# Predicting how $I_0$, $I_s$ and $I_m$ respond in a linear O–C–S chain

Take a linear O–C–S chain with one potential energy surface for all its isotopologues. Three moments of inertia can be formed from its ground-state rotational constants: $I_0$, the substitution moment $I_s$, and Watson's combination

$$I_m = 2I_s - I_0 .$$

**The question.** How does each moment respond, in sign and size, when

1. the potential is made stiffer,
2. the mass steps of the isotopic substitutions are changed,
3. the next order of the vibrational correction is added?

Write down a guess for each before reading on.

## Conventions

The atoms are point masses $m_i$ with total mass $M$. The coordinate $z_i$ runs along the chain from the centre of mass of the parent isotopologue. Moments refer to a perpendicular axis through the centre of mass. With the rotational constant $B_0$ as a frequency, $I_0 = h/(8\pi^2 B_0)$. The equilibrium structure gives $I_e=\sum_i m_i z_{e,i}^2$, and the vibrational contribution is $\varepsilon = I_0 - I_e$.

If atom $i$ gains the mass $\Delta m_i$, the substitution coordinate and moment are defined by

$$z_{s,i}^2 = \frac{I_0' - I_0}{\mu_i},\qquad \mu_i=\frac{M\,\Delta m_i}{M+\Delta m_i},\qquad I_s=\sum_i m_i z_{s,i}^2 ,$$

with the prime marking the substituted species. Every atom is substituted once, starting from the same parent.

## Step 1: how $\varepsilon$ scales

Multiply all masses by $\lambda$ and the whole potential by $\kappa$. The equilibrium lengths stay fixed, so $I_e\propto\lambda$ and $B_e\propto\lambda^{-1}$. Harmonic frequencies obey $\omega\propto(\kappa/\lambda)^{1/2}$.

Vibration–rotation perturbation theory expands $I_0/I_e$ in powers of $B_e/\omega$, with coefficients that this scaling leaves unchanged.

**Stop and predict.** Which power of $\lambda$ does the first correction to $I_0$ carry?

Since $B_e/\omega\propto(\lambda\kappa)^{-1/2}$, the first correction is

$$\varepsilon \propto I_e\,(\lambda\kappa)^{-1/2}\propto \lambda^{1/2}\kappa^{-1/2}.$$

Thus $\varepsilon$ is homogeneous of degree $1/2$ in the masses. Euler's theorem for a differentiable $\varepsilon$ then gives

$$\sum_i m_i\frac{\partial\varepsilon}{\partial m_i}=\frac{\varepsilon}{2}.$$

## Step 2: what substitution measures

For atoms at fixed positions $x_j$ on the line,

$$I_e=\sum_j m_jx_j^2-\frac{1}{M}\Big(\sum_j m_jx_j\Big)^2 .$$

Write $X=\sum_j m_jx_j/M$. Differentiation gives

$$\frac{\partial I_e}{\partial m_i}=x_i^2-2x_iX+X^2=z_{e,i}^2 .$$

For small mass steps $\mu_i\to\Delta m_i$, so

$$z_{s,i}^2=\frac{\partial I_0}{\partial m_i}=z_{e,i}^2+\frac{\partial\varepsilon}{\partial m_i}.$$

**Stop and predict.** Multiply by $m_i$ and sum. How much of $\varepsilon$ survives in $I_s$?

Half of it:

$$I_s=I_e+\frac{\varepsilon}{2},\qquad I_m=2I_s-I_0=I_e .$$

The premises are a common potential, the first-order $\varepsilon$, and small mass steps. Changes 2 and 3 below relax the last two in turn.

**Check with two atoms.** Here $\varepsilon$ depends on the masses through the reduced mass $\mu=m_1m_2/M$, so $\varepsilon\propto\mu^{1/2}$. Because $\partial\mu/\partial m_i=\mu^2/m_i^2$ and $z_{e,i}^2=\mu^2r_e^2/m_i^2$,

$$z_{s,i}^2=\frac{\mu^2}{m_i^2}\Big(r_e^2+\frac{\varepsilon}{2\mu}\Big).$$

Adding $|z_{s,1}|+|z_{s,2}|$ and using $\mu r_0^2=\mu r_e^2+\varepsilon$ gives

$$r_s^2=\frac{r_0^2+r_e^2}{2},$$

hence $r_s=(r_0+r_e)/2$ to first order in $r_0-r_e$.

## The model in numbers

The parent is $^{16}\mathrm O^{12}\mathrm C^{32}\mathrm S$, with masses 15.995, 12 and 31.972 amu. The O–C length of 1.2 Å, the C–S length of 1.6 Å and the parent's $\varepsilon$ of 0.25 amu Å² are assumed. All numerical results below belong to this model.

The mass dependence of $\varepsilon$ is assumed to be

$$\varepsilon=c\sqrt{I_e},$$

with $c$ the same for all isotopologues. Since $I_e$ has degree 1, this form has degree $1/2$, as Step 1 requires.

The equilibrium coordinates are −1.73 Å for O, −0.533 Å for C and 1.07 Å for S. They give $I_e=$ 87.8464 amu Å².

## Change 1: a stiffer potential

Multiply the whole potential, anharmonic terms included, by $\kappa=$ 1.5. Masses and equilibrium lengths stay fixed, and the mass steps are small.

**Stop and predict.** Which of the three moments falls most, and which stays put?

**By reasoning.** A stiffer potential reduces $\varepsilon$, while $I_e$ is unchanged. $I_0$ carries all of $\varepsilon$ and $I_s$ half of it, so both fall, $I_0$ twice as far as $I_s$. In $I_m$ the two changes cancel.

**By calculation.** The new contribution is $\varepsilon\kappa^{-1/2}=$ 0.204 amu Å², and

$$\Delta I_0=-\varepsilon(1-\kappa^{-1/2}),\qquad \Delta I_s=\tfrac12\Delta I_0,\qquad \Delta I_m=0 .$$

The curve of $I_s$ stays midway between the falling curve of $I_0$ and the level line of $I_m$. The three moments are plotted against $\kappa$ for small mass steps, with the masses and equilibrium lengths of the parent held fixed and $\varepsilon=$ 0.25 amu Å² at $\kappa=1$. The vertical line marks $\kappa=$ 1.5, the value used in the table.

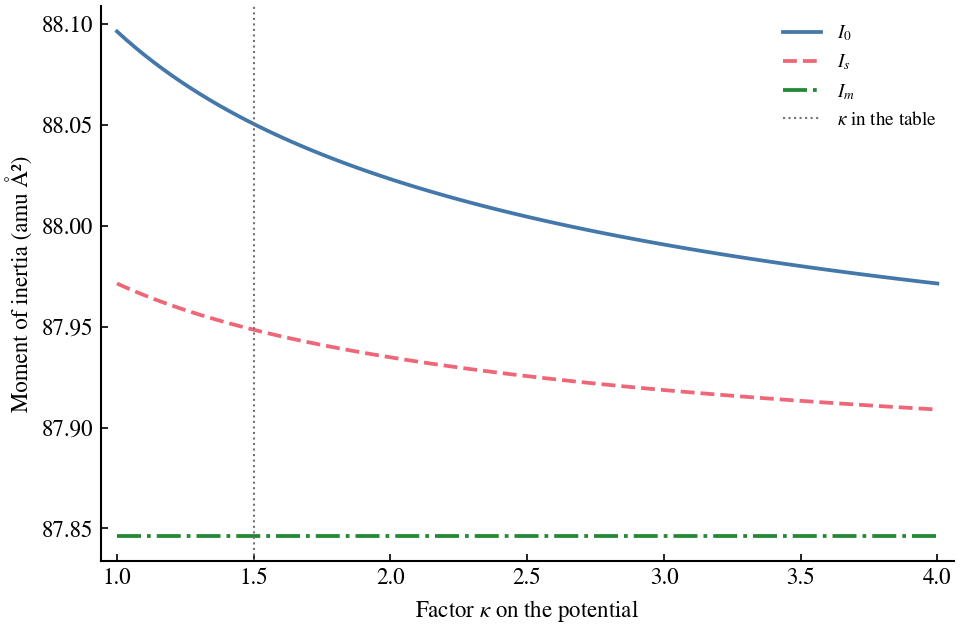

| Moment | Before (amu Å²) | After (amu Å²) |
|---|---|---|
| $I_0$ | 88.0964 | 88.0506 |
| $I_s$ | 87.9714 | 87.9485 |
| $I_m$ | 87.8464 | 87.8464 |

## Change 2: finite mass steps

Return to the original potential. Real isotopes differ by finite masses, so the derivative of Step 2 becomes a difference quotient.

**Stop and predict.** Is $I_m$ now above or below $I_e$? What happens if the steps double, or if they turn negative?

**By reasoning.** The rigid part causes no error. Putting the origin at the parent's centre of mass gives, for a finite step,

$$I_e'-I_e=\Delta m_i z_{e,i}^2-\frac{(\Delta m_i z_{e,i})^2}{M+\Delta m_i}=\mu_i z_{e,i}^2 .$$

The deviation therefore comes from $\varepsilon$. The square root in $\varepsilon=c\sqrt{I_e}$ is concave, so for $c>0$ a step to a heavier isotope gives a slope below the derivative at the parent. This lowers $I_s$, and $I_m$ drops below $I_e$. A step to a lighter isotope gives a slope above that derivative and puts $I_m$ above $I_e$.

**By calculation.** From $\sqrt{I_e'}-\sqrt{I_e}=\mu_i z_{e,i}^2/(\sqrt{I_e'}+\sqrt{I_e})$ follows

$$z_{s,i}^2=z_{e,i}^2\left[1+\frac{c}{\sqrt{I_e'}+\sqrt{I_e}}\right].$$

Expand $\sqrt{I_e'}$ to first order in $\mu_i$, multiply by $m_i$, sum, and form $2I_s-I_0$:

$$I_m-I_e\approx-\frac{\varepsilon}{4I_e^2}\sum_i m_i\,\mu_i\,z_{e,i}^4 .$$

The deviation is linear in the steps. Three sets of single substitutions test the prediction. The substituted masses are 16.999 amu for $^{17}$O, 17.999 amu for $^{18}$O, 13.003 amu for $^{13}$C, 32.971 amu for $^{33}$S and 33.968 amu for $^{34}$S.

| Parent | Substituted by | $I_m-I_e$, difference quotient (amu Å²) | $I_m-I_e$, linear formula (amu Å²) |
|---|---|---|---|
| $^{16}$O$^{12}$C$^{32}$S | $^{17}$O, $^{13}$C, $^{33}$S | -0.00147 | -0.00149 |
| $^{16}$O$^{12}$C$^{32}$S | $^{18}$O, $^{13}$C, $^{34}$S | -0.00284 | -0.00292 |
| $^{18}$O$^{13}$C$^{34}$S | $^{16}$O, $^{12}$C, $^{32}$S | 0.00301 | 0.00293 |

In the last row $I_e$, $\varepsilon$, $M$ and $z_{e,i}$ are those of the heavy parent.

From the first row to the second, the oxygen and sulfur steps roughly double while the carbon step stays the same. Carbon contributes 0.26 % of the sum in the second row, because its small coordinate enters to the fourth power. The deviation accordingly grows by a factor of 1.93. In the third row the steps are negative and the sign reverses.

In the second row the deviation amounts to 1.1 % of $\varepsilon$.

## Change 3: the next vibrational order

Return to small steps and add the second-order vibrational contribution $\eta$, so that $I_0=I_e+\varepsilon+\eta$.

**Stop and predict.** If $\eta$ is positive, does $I_m$ rise, fall or stay the same?

**By reasoning.** The second term in the expansion of $I_0/I_e$ scales as $(B_e/\omega)^2\propto(\lambda\kappa)^{-1}$. Multiplication by $I_e\propto\lambda$ leaves

$$\eta\propto\lambda^0\kappa^{-1}.$$

A function of degree 0 has $\sum_i m_i\,\partial\eta/\partial m_i=0$. Substitution therefore adds nothing to $I_s$, whereas $I_0$ contains all of $\eta$. Since $I_0$ enters $I_m$ with a minus sign, $I_m$ falls.

**By calculation.** For a contribution of degree $p$, Euler's theorem gives $\Delta I_s=p\,\eta$ and

$$\Delta I_m=(2p-1)\,\eta .$$

Degree $p=1/2$ gives zero, and $p=0$ gives $-\eta$. With an assumed $\eta$ of 0.002 amu Å², $I_0$ rises by this amount, $I_s$ is unchanged, and $I_m$ falls to 87.8444 amu Å².

**One more prediction.** Repeat Change 1 with $\eta$ included. Does $I_m$ still ignore the stiffness?

It does not. Now $I_m=I_e-\eta$, and $\eta$ shrinks to $\eta/\kappa$. Stiffening the potential raises $I_m$ by

$$\eta\,(1-\kappa^{-1})=$$

6.67 × 10⁻⁴ amu Å², towards $I_e$.

## Compare with your guesses

| Change | $I_0$ | $I_s$ | $I_m$ |
|---|---|---|---|
| Potential times $\kappa>1$, first order, $\varepsilon>0$ | falls by $\varepsilon(1-\kappa^{-1/2})$ | falls by half as much | unchanged |
| Small steps replaced by finite positive steps, $\varepsilon=c\sqrt{I_e}$, $c>0$ | unchanged | falls | falls by twice as much as $I_s$ |
| Second-order $\eta>0$ added, small steps | rises by $\eta$ | unchanged | falls by $\eta$ |